# At what temperature does oxide growth stress relax during oxidation of 4H-SiC?

I want to oxidize a flat 4H-SiC wafer for 5 hours at constant temperature. I treat the oxide as dry silica with Newtonian viscosity $\eta=\eta_\infty e^{Q/kT}$ and use these assumed model parameters:

- viscosity prefactor $\eta_\infty$ = 10⁻¹⁴ Pa s
- activation energy $Q$ = 7.4 eV
- Young's modulus $E$ = 70 GPa
- Poisson's ratio $\nu$ = 0.17

Each new oxide layer is assumed to form with the same equal-biaxial growth stress $\sigma_0$, and the thickness is assumed to grow linearly in time.

1. At what temperature $T^*$ does the biaxial Maxwell time equal the oxidation time?
2. What fraction of $\sigma_0$ remains at the end of runs at 1250 K and 1350 K, in the first-grown layer and averaged over the thickness?

---

## Answer

**The threshold is $T^*$ = 1313 K.** It follows from the relaxation of a single layer, and an average over layers of different ages then gives the film stress.

### Relaxation of one layer

Take the SiC as rigid, the strains as small, and $E$ and $\nu$ as independent of temperature. The wafer fixes the in-plane strain of a layer from the moment it forms. The top surface is free, so the stress components are $\sigma_{xx}=\sigma_{yy}=\sigma$ and $\sigma_{zz}=0$.

Hooke's law gives the elastic in-plane strain

$$\varepsilon_{\rm el}=\frac{\sigma-\nu\sigma}{E}=\frac{1-\nu}{E}\,\sigma .$$

Incompressible viscous flow responds to the deviatoric stress. The mean stress is $2\sigma/3$, so the in-plane deviator is $\sigma-2\sigma/3=\sigma/3$, and

$$\dot\varepsilon_{\rm visc}=\frac{\sigma/3}{2\eta}=\frac{\sigma}{6\eta}.$$

In the Maxwell model the two strain rates add. Their sum is zero because the in-plane strain is fixed:

$$\frac{1-\nu}{E}\,\dot\sigma+\frac{\sigma}{6\eta}=0
\quad\Rightarrow\quad
\sigma=\sigma_0e^{-(\text{age})/\tau},\qquad
\tau=\frac{6\eta(1-\nu)}{E}.$$

### The threshold temperature

Insert the viscosity law and set $\tau=t$:

$$\frac{6(1-\nu)\eta_\infty}{E}\,e^{Q/kT^*}=t .$$

With the dimensionless number

$$\Lambda=\frac{E\,t}{6(1-\nu)\eta_\infty},$$

this becomes $e^{Q/kT^*}=\Lambda$. For $\Lambda>1$,

$$\boxed{T^*=\frac{Q}{k\ln\Lambda}}$$

Now the numbers:

- The oxidation time is $t$ = 18000 s.
- The viscosity at which $\tau=t$ is $Et/[6(1-\nu)]$ = 2.53 × 10¹⁴ Pa s.
- Division by $\eta_\infty$ gives $\Lambda$ = 2.53 × 10²⁸, so $\ln\Lambda$ = 65.40.
- With $k$ = 8.617 × 10⁻⁵ eV/K, the boxed formula gives $T^*$ = 1313 K.

No property of the SiC enters, because the wafer acts only as a rigid constraint. The result belongs to the model oxide with the assumed parameters.

### Stress left in the whole film

At the end of the run, the first-grown layer has age $t$ and retains the fraction $e^{-t/\tau}$. A layer formed at time $t'$ has age $t-t'$. Linear growth gives equal thickness to equal intervals of $t'$, so the thickness average is

$$f=\frac{\langle\sigma\rangle}{\sigma_0}
=\frac1t\int_0^t e^{-(t-t')/\tau}\,dt'
=\frac{\tau}{t}\left(1-e^{-t/\tau}\right).$$

| Temperature (K) | $\tau$ (s) | First-grown layer, $\sigma/\sigma_0$ | Film average, $f$ |
|---|---|---|---|
| 1250 | 4.87 × 10⁵ | 0.964 | 0.982 |
| 1313 | 18000 | 0.368 | 0.632 |
| 1350 | 3000 | 0.00249 | 0.166 |

The cooler run retains most of the growth stress, and the hotter run relaxes most of it. These are stresses at the oxidation temperature, before cooling.

Averaging over layers of different ages turns the single-layer fraction $e^{-t/\tau}$ into $f$, and both are plotted against the oxidation temperature for $t$ = 5 hours, with $\eta_\infty$ = 10⁻¹⁴ Pa s, $Q$ = 7.4 eV, $E$ = 70 GPa and $\nu$ = 0.17 held fixed. Both curves fall from nearly full retention to nearly complete relaxation around $T^*$. The film average stays above the first-grown layer because the younger layers have had less time to relax.

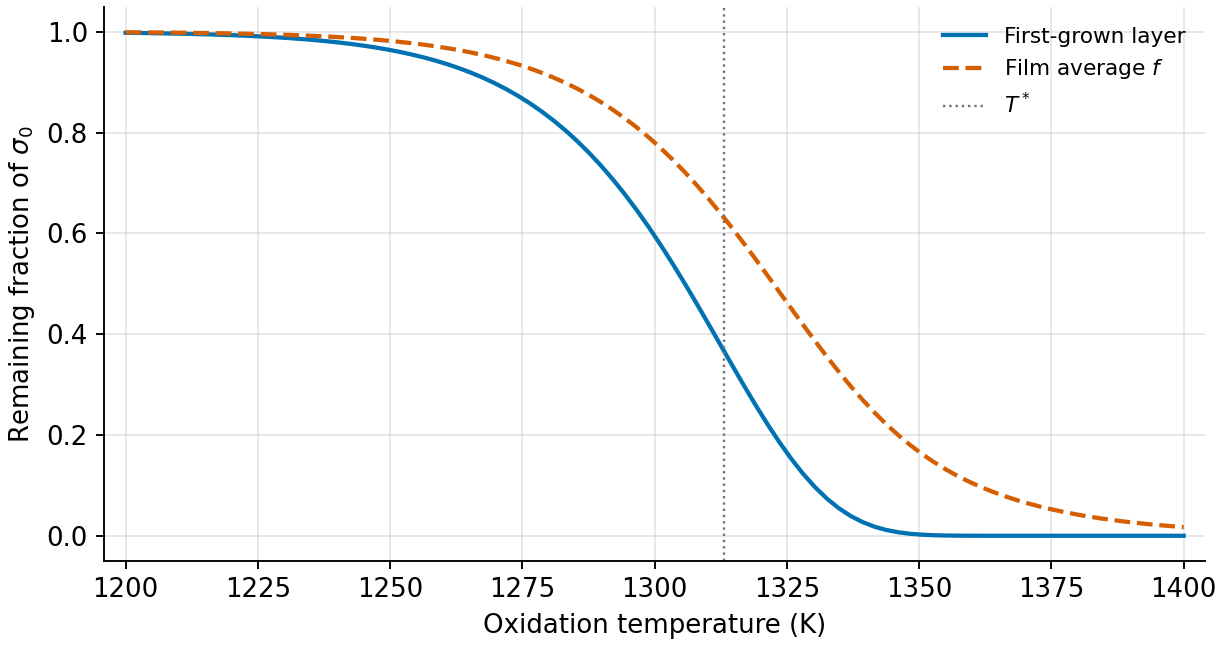

### How to read the threshold

At $T^*$ itself the film average is still $1-e^{-1}$, because most layers are younger than $t$. If you prefer the temperature at which half the average stress remains, solve $(1-e^{-x})/x=1/2$ for $x=t/\tau$. The root is $x$ = 1.594. Since $t/\tau=\Lambda e^{-Q/kT}$,

$$T_{1/2}=\frac{Q}{k\ln(\Lambda/x)},$$

which is 1322 K, above $T^*$ by 9.4 K.

The width of the transition follows from

$$\frac{d\ln\tau}{dT}=-\frac{Q}{kT^2}.$$

To first order, a temperature rise of $kT^{*2}/Q$ = 20 K from $T^*$ divides the Maxwell time by $e$. Growth stress is therefore largely retained well below $T^*$ and largely relaxed well above it, with "well" measured against this width.